Dear colleague,

Suppose that you change one property of the bonds of 1,2-dimethoxyethane, $\mathrm{XCH_2CH_2X}$ with $\mathrm{X=OCH_3}$. Does the balance about the central C--C bond move towards gauche or towards anti, and by how much? I shall answer for six changes in a model of donation from filled $\sigma$ into empty $\sigma^*$ orbitals, predicting the first four effects from a product rule before calculating them. With $E$ the donation energy per molecule, my convention is $\Delta=E(\mathrm{gauche})-E(\mathrm{anti})$, so that a negative $\Delta$ favours gauche.

\paragraph{The count.}
Take ideal staggered conformers, with an X--C--C--X dihedral angle of $\pi$ in the anti form and $\pm\pi/3$ in the two gauche forms, and give them the same bond orbitals. Each of the three bonds to H or X on one carbon is then antiperiplanar to one bond on the other. Write $e(D,A)$ for the energy change when the $\sigma$ orbital of the bond C--$D$ donates into the $\sigma^*$ orbital of the antiperiplanar bond C--$A$. I keep these terms, take them as additive and drop all others.

A pair of bonds donates in both directions and contributes $P(Y,Z)=e(Y,Z)+e(Z,Y)$. The anti form has the pairs (X,X), (H,H), (H,H), and a gauche form has (H,X), (H,X), (H,H). Subtraction gives
\begin{equation}
\Delta=2\,[\,e(H,X)+e(X,H)-e(X,X)-e(H,H)\,].
\label{eq:count}
\end{equation}
If the terms are separable, $e(D,A)=-d_Da_A$ with positive donor strengths $d$ and acceptor strengths $a$, the bracket factorises:
\begin{equation}
\Delta=-2\,(d_H-d_X)(a_X-a_H).
\label{eq:product}
\end{equation}
Gauche is therefore favoured when C--H is the better donor and C--X the better acceptor, and also when both roles are exchanged. Anti is favoured when the same bond is the better one in both roles. With different groups X and X$'$ at the two ends, the same count gives
\begin{equation}
\begin{split}
\Delta&=P(H,X)+P(H,X')-P(X,X')-P(H,H)\\
&=-(d_H-d_X)(a_{X'}-a_H)-(d_H-d_{X'})(a_X-a_H),
\end{split}
\label{eq:mixed}
\end{equation}
where the second line again presupposes separable terms.

\paragraph{The orbitals.}
Describe each bond C--$Y$ by two electrons in a carbon hybrid of energy zero and an orbital on $Y$ of energy $\alpha_Y$, coupled by a nonzero resonance integral $\beta_Y$. For the methoxy group, the orbital on $Y$ is the oxygen hybrid that points at the carbon. All these orbitals are taken as orthonormal, as in H\"uckel theory. Define the splitting $G_Y=(\alpha_Y^2+4\beta_Y^2)^{1/2}$ and the polarity $p_Y=-\alpha_Y/G_Y$, which lies between $-1$ and $1$. The two-level problem has the energies
\begin{equation}
\varepsilon_Y=-\tfrac12G_Y(1+p_Y),\qquad
\varepsilon_Y^*=\tfrac12G_Y(1-p_Y).
\label{eq:levels}
\end{equation}
The squared amplitude on carbon is $(1-p_Y)/2$ in $\sigma$ and $(1+p_Y)/2$ in $\sigma^*$, so a positive polarity means that the electron pair is drawn towards $Y$.

Now couple the carbon hybrids of antiperiplanar bonds by a matrix element $t$, and work to second order in $t$, with $|t|$ small compared with every gap $\varepsilon_A^*-\varepsilon_D$. The mixing of two filled orbitals leaves the sum of their energies unchanged. The mixing of a filled with an empty orbital lowers each of two electrons by the squared matrix element, $t^2(1-p_D)(1+p_A)/4$, divided by the gap. Hence
\begin{equation}
e(D,A)=-\frac{t^2\,(1-p_D)(1+p_A)}{G_D(1+p_D)+G_A(1-p_A)}.
\label{eq:e}
\end{equation}

The denominator involves both bonds, so this term is not a single product. The identity $1/g=\int_0^\infty e^{-sg}\,ds$, applied to the positive gap $g$, turns it into an integral of products, $e(D,A)=-\int_0^\infty d_D(s)\,a_A(s)\,ds$, with
\begin{equation}
\begin{split}
d_Y(s)&=\frac{|t|}{\sqrt2}\,(1-p_Y)\exp[-\tfrac12 sG_Y(1+p_Y)],\\
a_Y(s)&=\frac{|t|}{\sqrt2}\,(1+p_Y)\exp[-\tfrac12 sG_Y(1-p_Y)].
\end{split}
\label{eq:strengths}
\end{equation}
Since the count is linear in the terms, the factorisation \eqref{eq:product} holds under the integral:
\begin{equation}
\Delta=-2\int_0^\infty[d_H(s)-d_X(s)]\,[a_X(s)-a_H(s)]\,ds.
\label{eq:integral}
\end{equation}
The second line of \eqref{eq:mixed} carries over in the same way. I call the two brackets the donor contrast and the acceptor contrast. Two rules, read from \eqref{eq:strengths} and valid at every $s>0$, will supply the signs. Raising the polarity of a bond makes it a worse donor and a better acceptor. Lowering its splitting makes it better in both roles.

For the sizes, let all bonds have a common splitting $G$. Adding the two directions of \eqref{eq:e} gives
\begin{equation}
P(Y,Z)=-\frac{t^2}{G}\,\frac{4(1-p_Yp_Z)+2(p_Y-p_Z)^2}{4-(p_Y-p_Z)^2},
\label{eq:pair}
\end{equation}
and for equal ends the count becomes
\begin{equation}
\Delta=-\frac{t^2}{G}\,\frac{q^2\,(10-p_X^2-p_H^2)}{4-q^2},\qquad q=p_X-p_H.
\label{eq:closed}
\end{equation}
To second order in the polarities, $P=-(t^2/G)[1+\tfrac34(p_Y^2+p_Z^2)-\tfrac52p_Yp_Z]$. The constant and the squares cancel in \eqref{eq:mixed}, which leaves the estimate
\begin{equation}
\Delta\approx-\frac{5t^2}{2G}\,q\,q',\qquad q'=p_{X'}-p_H.
\label{eq:estimate}
\end{equation}

\paragraph{The reference molecule.}
I represent dimethoxyethane by the assumed parameters $t=1.5$~eV, $G=15$~eV for all bonds, $p_H=0$ and $p_X=0.3$. The changed values below are assumed as well, so every number that follows belongs to this model and is no measured property of the compound. Equation \eqref{eq:e} gives
\begin{equation}
\begin{aligned}
e(H,X)&=-114.71\ \mathrm{meV},&\quad e(X,H)&=-45.65\ \mathrm{meV},\\
e(X,X)&=-68.25\ \mathrm{meV},& e(H,H)&=-75.00\ \mathrm{meV},
\end{aligned}
\end{equation}
and \eqref{eq:count} gives the reference value $\Delta_0=-34.2$~meV. Because $p_X>p_H$ at equal splittings, both contrasts are positive at every $s$. Each change starts from this reference.

\paragraph{1. Both oxygens attract electrons more strongly.}
Let your modification raise $p_X$ to 0.4 at both ends. The C--O bond becomes a worse donor and a better acceptor, so both contrasts grow and $\Delta$ must become more negative. By \eqref{eq:estimate} its magnitude should grow as $q^2$, that is, by a factor of about 1.78.

Equation \eqref{eq:closed} gives $\Delta=-61.5$~meV, a factor of 1.80. The response is quadratic at small polarities because the single parameter enters both factors of the product rule.

\paragraph{2. One oxygen attracts electrons more strongly.}
Raise the polarity to 0.4 at the end X$'$ and leave the other end alone. In each product of \eqref{eq:mixed} one factor grows and the other stays fixed. The shift is again towards gauche, but the estimate is now linear in $q'$ and predicts a factor of about 1.33.

Equations \eqref{eq:mixed} and \eqref{eq:pair} give $\Delta=-46.0$~meV, a factor of 1.35. If you modify the two ends in succession, the first step therefore changes $\Delta$ by $-11.8$~meV and the second by $-15.5$~meV. With subscripts naming the two ends, the second step minus the first is
\begin{equation}
\begin{split}
\Delta_{X'X'}-2\Delta_{XX'}+\Delta_{XX}
&=2P(X,X')-P(X,X)-P(X',X')\\
&=-2\int_0^\infty(d_X-d_{X'})(a_{X'}-a_X)\,ds.
\end{split}
\end{equation}
Both factors in the integrand are positive, so the second step is the larger in magnitude. The difference, $-3.7$~meV, contains no parameter of the C--H bonds.

\paragraph{3. The C--H bonds become more like the C--O bonds.}
Raise $p_H$ to an assumed value of 0.1 in all four C--H bonds of the central unit. These become worse donors and better acceptors, so both contrasts shrink, while staying positive as long as $p_H<p_X$. The shift must be towards anti, and \eqref{eq:estimate} predicts that a fraction of about 0.444 of the gauche preference survives.

Equation \eqref{eq:closed} gives $\Delta=-15.0$~meV, a fraction of 0.438. The preference vanishes at $p_H=p_X$, where the two conformers contain three identical pairs. This zero is a double one, so $\Delta$ does not change sign on passing through it.

\paragraph{4. The polarity is reversed.}
Replace both methoxy groups by model groups of polarity $-0.3$. Now C--X is the better donor and C--H the better acceptor. Both contrasts change sign, and gauche remains favoured. For $p_H=0$, equation \eqref{eq:closed} is even in $p_X$, so the calculation returns $\Delta=\Delta_0$. A measurement of $\Delta$ on a molecule with equal ends thus cannot tell you the direction of the polarity in this model.

Replace just one methoxy group, and each product in \eqref{eq:mixed} has one positive and one negative factor. Then $\Delta$ must be positive: the anti form places the best donor, C--X$'$, opposite the best acceptor, C--X. Since $q'=-q$, the estimate is $\Delta\approx-\Delta_0$. Equations \eqref{eq:mixed} and \eqref{eq:pair} give $\Delta=+38.6$~meV, or $-1.13$ times the reference value.

\paragraph{5. The C--O splitting is reduced.}
Set $G_X=rG$ at both ends, with $r<1$ and the polarity fixed. By \eqref{eq:levels} the $\sigma^*$ level falls and the $\sigma$ level rises. The first move increases the acceptor contrast and favours gauche; the second decreases the donor contrast and favours anti. For a modest reduction I therefore predict a partial cancellation, whose sign the two rules leave open. For a large reduction I predict a preference for anti, because $e(X,X)$ grows in magnitude as $1/r$ while the other three terms stay bounded.

With $p_H=0$ and $p=p_X$, equations \eqref{eq:count} and \eqref{eq:e} give
\begin{equation}
\Delta=-\frac{2t^2}{G}\left[\frac{1+p}{1+r(1-p)}+\frac{1-p}{1+r(1+p)}-\frac{1-p^2}{2r}-\frac12\right].
\label{eq:split}
\end{equation}
At an assumed $r=0.9$, moving the $\sigma^*$ level alone would change $\Delta$ by $-4.90$~meV, and moving the $\sigma$ level alone by $+4.02$~meV. When both move, the increments $\delta d_X$ and $\delta a_X$ add the cross term $2\int_0^\infty\delta d_X\,\delta a_X\,ds=0.73$~meV. The net shift is $-0.16$~meV, less than a tenth of either single effect in magnitude.

On further reduction, \eqref{eq:split} passes through zero at $r=0.525$, and at an assumed $r=0.5$ it gives $\Delta=+6.8$~meV. The C--O bond is here a better acceptor than in the reference molecule, yet the gauche preference is gone, because its donor strength has grown too.

Reducing the C--O splitting moves two levels at once, so the figure compares \eqref{eq:split} as a function of $r$ with the results of moving the $\sigma^*$ or the $\sigma$ level alone, at fixed $t=1.5$~eV, $G=15$~eV, $p_H=0$ and $p_X=0.3$. The two single shifts from $\Delta_0$ are opposite in sign and nearly equal in size over the range shown, and the full result stays close to $\Delta_0$ for a modest reduction. At smaller $r$ the cross term drives it upwards, and anti is favoured below $r=0.525$.

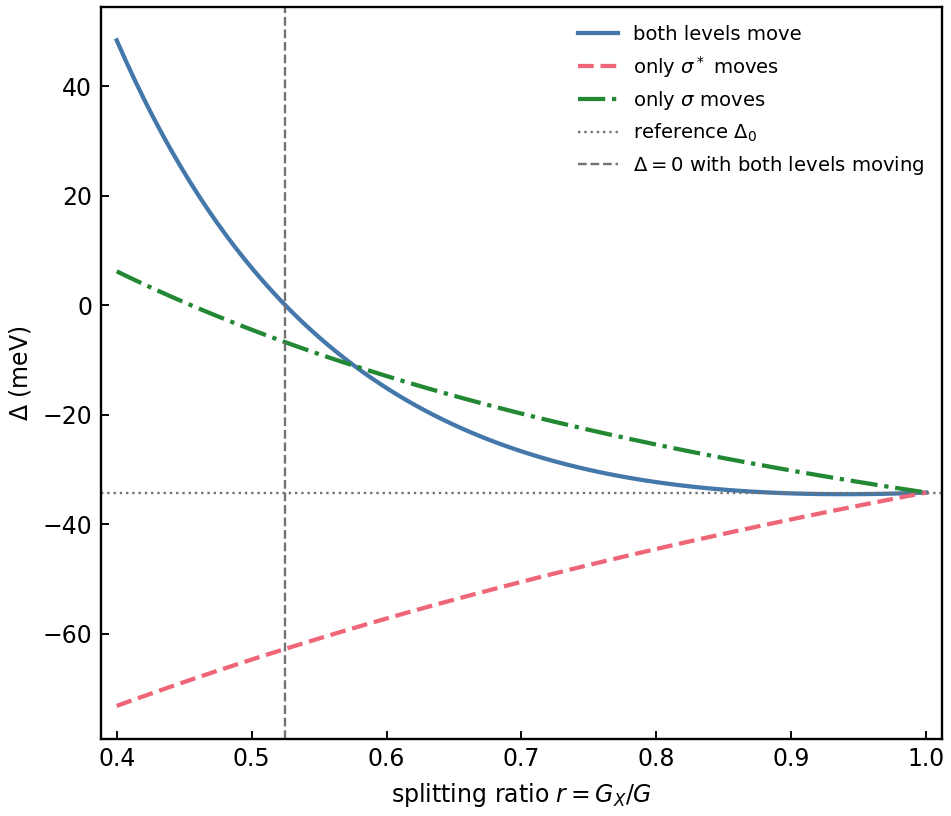

\paragraph{6. The coupling becomes less selective.}
A rescaling of $t$ multiplies all terms by the same positive factor and cannot change the sign of $\Delta$. Relax instead the restriction to antiperiplanar bonds, and couple the hybrids of the six synclinal pairs, those at dihedral angles $\pm\pi/3$, by an element $t_s$. To second order each such pair contributes $(t_s/t)^2P$. The sum of $P$ over all nine pairs is the same in both conformers, since every bond on one carbon meets every bond on the other. Whatever gauche gains in the antiperiplanar sum it therefore loses in the synclinal sum, and the preference must weaken:
\begin{equation}
\Delta=\left(1-\frac{t_s^2}{t^2}\right)\Delta_0.
\end{equation}
For an assumed $t_s=0.75$~eV this gives $\Delta=-25.7$~meV. To second order the preference disappears at $|t_s|=|t|$, where the squared coupling is the same for both orientations.

\paragraph{A check on the sign reversals.}
With $t_s=0$ the model separates into three chains $Y$--C--C--$Z$, each with four orbitals and four electrons. Diagonalising each chain and filling its two lowest levels gives $\Delta$ without an expansion in $t$. The result is $-34.0$~meV for the reference, $+38.1$~meV for one reversed end and $+6.8$~meV for $r=0.5$. Both reversals of sign thus survive beyond second order.

\paragraph{What you would measure.}
Let the conformers be in thermal equilibrium at temperature $T$. Let $W$ collect all other contributions to the free-energy difference between one gauche form and the anti form, including those of the lone pairs, the methyl groups, electrostatics and the solvent. With two gauche forms, the population ratio $K$ of gauche to anti obeys
\begin{equation}
K=2\exp\!\left(-\frac{\Delta+W}{k_BT}\right),\qquad
\frac{K}{K_0}=\exp\!\left(-\frac{\Delta-\Delta_0}{k_BT}\right),
\end{equation}
where $K_0$ refers to the reference molecule. The second relation rests on the premise that the change leaves $W$ unaltered, and it needs no value of $W$. At $T=300$~K, where $k_BT=25.9$~meV, the predictions are these:

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & $\Delta$ (meV) & $\Delta-\Delta_0$ (meV) & $K/K_0$\\
\hline
1. $p_X=0.4$, both ends & $-61.5$ & $-27.3$ & $2.87$\\
2. $p_{X'}=0.4$, one end & $-46.0$ & $-11.8$ & $1.58$\\
3. $p_H=0.1$ & $-15.0$ & $+19.2$ & $0.476$\\
4. Both ends reversed & $-34.2$ & $0$ & $1$\\
4. One end reversed & $+38.6$ & $+72.8$ & $0.0597$\\
5. $r=0.9$ & $-34.4$ & $-0.2$ & $1.01$\\
5. $r=0.5$ & $+6.8$ & $+41.1$ & $0.204$\\
6. $t_s=0.75$ eV & $-25.7$ & $+8.6$ & $0.718$\\
\hline
\end{tabular}
\end{center}

The sizes in this table depend on the assumed parameters. The directions of the shifts in changes 1 to 3, and the signs of $\Delta$ in change 4, follow from the order of the polarities: within the second-order model you should find them for any nonzero $t$ and any common splitting $G$.